\section*{Recombination at a uniform interface-state continuum in high injection}

\subsection*{1. Premises and conventions}

An interface carries states spread over the band gap. The aim is the net recombination rate $U$ per area when the electron and hole densities at the interface are equal.

\begin{itemize}
\item $n$ and $p$ are volume densities of free carriers at the interface. $U$ counts recombined pairs per area and time.
\item Free carriers obey Boltzmann statistics. In equilibrium, with Fermi level $E_F$,
\begin{equation}
n_0=n_i e^{(E_F-E_i)/kT},\qquad p_0=n_i e^{-(E_F-E_i)/kT},
\label{eq:boltz}
\end{equation}
where $E_i$ is the intrinsic level.
\item Each state holds zero or one electron. Its energy $E$ is the effective level, at which the equilibrium occupation is one half when $E_F=E$. Any degeneracy factor is contained in $E$.
\item The states are independent and exchange carriers with the two bands alone. Electron and hole capture have the same coefficient $c$ (volume per time), independent of $E$.
\item Emission coefficients depend on $E$ and $T$, and not on the injection.
\item The density of states $D_{it}$ (per area and energy) is constant between the band edges $E_i\pm E_g/2$ and zero outside.
\item The state is steady, and $n=p>n_i$.
\end{itemize}

The dimensionless energy and half-gap are
\begin{equation}
x=\frac{E-E_i}{kT},\qquad X=\frac{E_g}{2kT}.
\end{equation}
With $E_i$ at midgap, both bands have the same effective density of states,
\begin{equation}
N=n_i e^{X}.
\label{eq:N}
\end{equation}

\subsection*{2. Emission coefficients from detailed balance}

Let $f$ be the occupation of a state. Four processes act on it:
\begin{align}
\text{electron capture:}&\quad c\,n(1-f), &
\text{electron emission:}&\quad e_n f,\\
\text{hole capture:}&\quad c\,p f, &
\text{hole emission:}&\quad e_p(1-f).
\end{align}
In equilibrium $f_0=1/(1+e^{(E-E_F)/kT})$, so $(1-f_0)/f_0=e^{(E-E_F)/kT}$. Detailed balance equates capture and emission for each band separately. With \eqref{eq:boltz},
\begin{align}
e_n&=c\,n_0\frac{1-f_0}{f_0}=c\,n_i e^{x}\equiv c\,n_1,\\
e_p&=c\,p_0\frac{f_0}{1-f_0}=c\,n_i e^{-x}\equiv c\,p_1.
\end{align}
The Fermi level has dropped out, and $n_1p_1=n_i^2$. By premise these coefficients also hold under injection.

\subsection*{3. Rate through one state}

In the steady state, net electron capture equals net hole capture:
\begin{equation}
n(1-f)-n_1f=pf-p_1(1-f).
\end{equation}
Collecting the terms in $f$ gives
\begin{equation}
f=\frac{n+p_1}{n+p+n_1+p_1},\qquad
1-f=\frac{p+n_1}{n+p+n_1+p_1}.
\end{equation}
Insertion into the net electron capture gives the rate through one state,
\begin{equation}
u=c\,\frac{n(p+n_1)-n_1(n+p_1)}{n+p+n_1+p_1}
=c\,\frac{np-n_i^2}{n+p+n_1+p_1}.
\end{equation}
For $n=p$ and $n_1+p_1=2n_i\cosh x$ this becomes
\begin{equation}
u(x)=\frac{c}{2}\,\frac{n^2-n_i^2}{n+n_i\cosh x}.
\label{eq:u}
\end{equation}

\subsection*{4. Sum over the continuum}

An energy interval $dE=kT\,dx$ contains $D_{it}kT\,dx$ states per area. Hence
\begin{equation}
U=\frac{c\,kT D_{it}}{2}\,(n^2-n_i^2)\int_{-X}^{X}\frac{dx}{n+n_i\cosh x}.
\label{eq:Uint}
\end{equation}
Since $n>n_i$, a positive $y$ exists with
\begin{equation}
n=n_i\cosh y,\qquad y=\operatorname{arccosh}\frac{n}{n_i},\qquad
\sqrt{n^2-n_i^2}=n_i\sinh y.
\end{equation}
The integral needed is that of $1/(\cosh y+\cosh x)$. Consider
\begin{equation}
G(x)=\ln\frac{\cosh\frac{x+y}{2}}{\cosh\frac{x-y}{2}}.
\end{equation}
Its derivative is
\begin{equation}
G'(x)=\frac12\left[\tanh\frac{x+y}{2}-\tanh\frac{x-y}{2}\right]
=\frac{\sinh y}{2\cosh\frac{x+y}{2}\cosh\frac{x-y}{2}}
=\frac{\sinh y}{\cosh x+\cosh y}.
\end{equation}
The second step uses $\tanh a-\tanh b=\sinh(a-b)/(\cosh a\cosh b)$, the third $2\cosh a\cosh b=\cosh(a+b)+\cosh(a-b)$. As $G$ is odd in $x$,
\begin{equation}
\int_{-X}^{X}\frac{dx}{\cosh x+\cosh y}=\frac{2G(X)}{\sinh y}.
\end{equation}
Equation \eqref{eq:Uint} then gives, for the finite gap,
\begin{equation}
U=c\,kT D_{it}\,\sqrt{n^2-n_i^2}\;G(X).
\label{eq:Ugap}
\end{equation}

\subsection*{5. Removing the band edges}

Taking the growing exponential out of each hyperbolic cosine in $G(X)$ gives
\begin{equation}
G(X)=y-\delta,\qquad
\delta=\ln\frac{1+e^{-(X-y)}}{1+e^{-(X+y)}}.
\end{equation}
The numerator exceeds the denominator, and the denominator exceeds 1. With $\ln(1+a)<a$ for $a>0$,
\begin{equation}
0<\delta<e^{y-X}.
\end{equation}
Further, $e^{y}<2\cosh y=2n/n_i$, while \eqref{eq:N} gives $e^{-X}=n_i/N$. Therefore
\begin{equation}
0<\delta<\frac{2n}{N}.
\label{eq:delta}
\end{equation}
The band edges thus reduce $U$ by the relative amount $\delta/y$, which is less than $2n/(Ny)$. For $X\to\infty$ at fixed $n/n_i$, $\delta$ vanishes and
\begin{equation}
\boxed{\,U=c\,kT D_{it}\,\sqrt{n^2-n_i^2}\;\operatorname{arccosh}\frac{n}{n_i}\,}
\label{eq:main}
\end{equation}

\textbf{Check near equilibrium.} For $y\to0$, $n-n_i=n_i(\cosh y-1)\to n_iy^2/2$ and $U\to c\,kT D_{it}n_iy^2$ to leading order. Hence $U/(n-n_i)\to2c\,kT D_{it}$. The rate vanishes at equilibrium and is linear in the excess density next to it.

\subsection*{6. Logarithmic recombination velocity}

Define $S=U/n$. With the finite-gap rate \eqref{eq:Ugap},
\begin{equation}
\frac{S}{c\,kT D_{it}}=(y-\delta)\tanh y.
\end{equation}
Compare this with $\ln(2n/n_i)=\ln(2\cosh y)=y+\ln(1+e^{-2y})$. Using $1-\tanh y=2/(e^{2y}+1)$, the difference is
\begin{equation}
\ln\frac{2n}{n_i}-\frac{S}{c\,kT D_{it}}
=\ln(1+e^{-2y})+\frac{2y}{e^{2y}+1}+\delta\tanh y.
\label{eq:diff}
\end{equation}
Each term on the right is positive, so the logarithm is an upper bound. The right side is itself less than
\begin{equation}
(1+2y)e^{-2y}+\frac{2n}{N}.
\end{equation}
Both parts vanish when $n/n_i\to\infty$ and $n/N\to0$. In this joint limit, $n_i\ll n\ll N$,
\begin{equation}
\boxed{\,S\to c\,kT D_{it}\,\ln\frac{2n}{n_i}\,}
\label{eq:S}
\end{equation}
A tenfold rise of $n$ at constant $T$ adds $c\,kT D_{it}\ln10$ to this velocity.

\subsection*{7. Origin of the logarithm}

By \eqref{eq:u}, the rate per state is largest at $E_i$, where $u(0)=c(n-n_i)/2$. Define an equivalent energy width $W$ by letting all states in $W$ work at this rate: $U=D_{it}W\,u(0)$. Equation \eqref{eq:main} gives
\begin{equation}
W=2kT\,y\,\frac{\sinh y}{\cosh y-1}=2kT\,y\coth\frac y2 .
\end{equation}
For $n\gg n_i$ this tends to $2kT\ln(2n/n_i)$, while $u(0)\to cn/2$. The product reproduces \eqref{eq:S}.

The separation $\Delta$ of the quasi-Fermi levels follows from $np=n_i^2e^{\Delta/kT}$ with $n=p$:
\begin{equation}
\Delta=2kT\ln\frac{n}{n_i},\qquad W-\Delta\to2kT\ln2 .
\end{equation}
Since $W-\Delta$ tends to a constant for $n/n_i\to\infty$, a further rise of $n$ in this limit increases $W$ and $\Delta$ by the same energy. The rate per active state grows as $n$ and their number as $\ln(2n/n_i)$. Division by $n$ leaves the logarithm.

\subsection*{8. Numerical illustration: nitrided 4H-SiC interface}

Given are $T=$ 300 K, $D_{it}=$ 10¹¹ cm$^{-2}$\,eV$^{-1}$ and $n=p=$ 10¹⁶ cm$^{-3}$ at the interface. The gap is 3.26 eV (compiled value, Deguchi 2016, temperature not stated); it is taken to apply at the given $T$. Two parameters are assumed: $c=$ 10⁻⁸ cm$^3$\,s$^{-1}$, and $N=$ 10¹⁹ cm$^{-3}$ for both bands. The results are those of this model.

\textbf{Intrinsic density.} From \eqref{eq:N},
\begin{equation}
n_i=N e^{-E_g/2kT},
\end{equation}
which gives $n_i=$ 4.14 × 10⁻⁹ cm$^{-3}$.

\textbf{Velocity.} The prefactor $c\,kT D_{it}$ is 25.9 cm/s and the logarithm $\ln(2n/n_i)$ is 56.8. Equation \eqref{eq:S} gives
\begin{center}
$S=$ 1470 cm/s.
\end{center}
The corresponding rate is $U=Sn=$ 1.47 × 10¹⁹ cm$^{-2}$\,s$^{-1}$. A tenfold rise of $n$ within the range $n_i\ll n\ll N$ adds 59.5 cm/s to $S$.

\textbf{Band edges.} The bound \eqref{eq:delta} is $2n/N=$ 0.0020, to be compared with the logarithm above. The finite-gap expression lies below the logarithmic law by 0.0035 \% of $S$. The equivalent width is $W=$ 2.94 eV, less than the gap.

The origin of the logarithm, derived in Section 7, appears in the rate per state $u(x)/u(0)$, plotted across the gap for three densities $n=p$ at fixed $T=$ 300 K, $E_g=$ 3.26 eV and $N=$ 10¹⁹ cm$^{-3}$. States on a broad plateau around $E_i$ work at nearly the full rate $u(0)$, and the rate falls steeply on either side. From curve to curve $n$ rises by the same factor and the plateau widens by the same energy, so the number of active states grows as the logarithm of $n$.

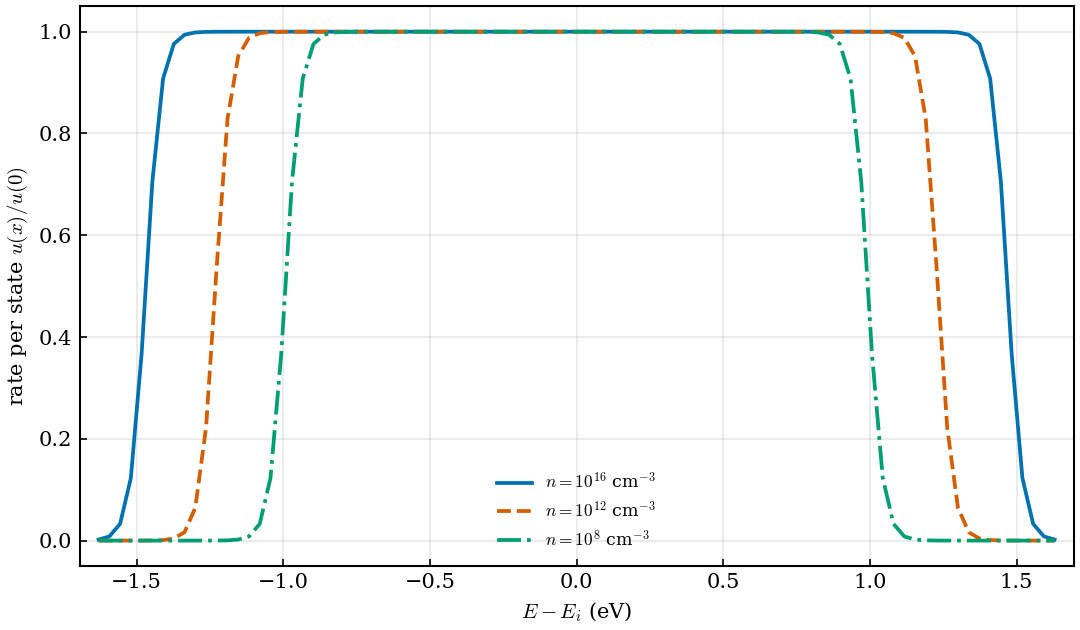

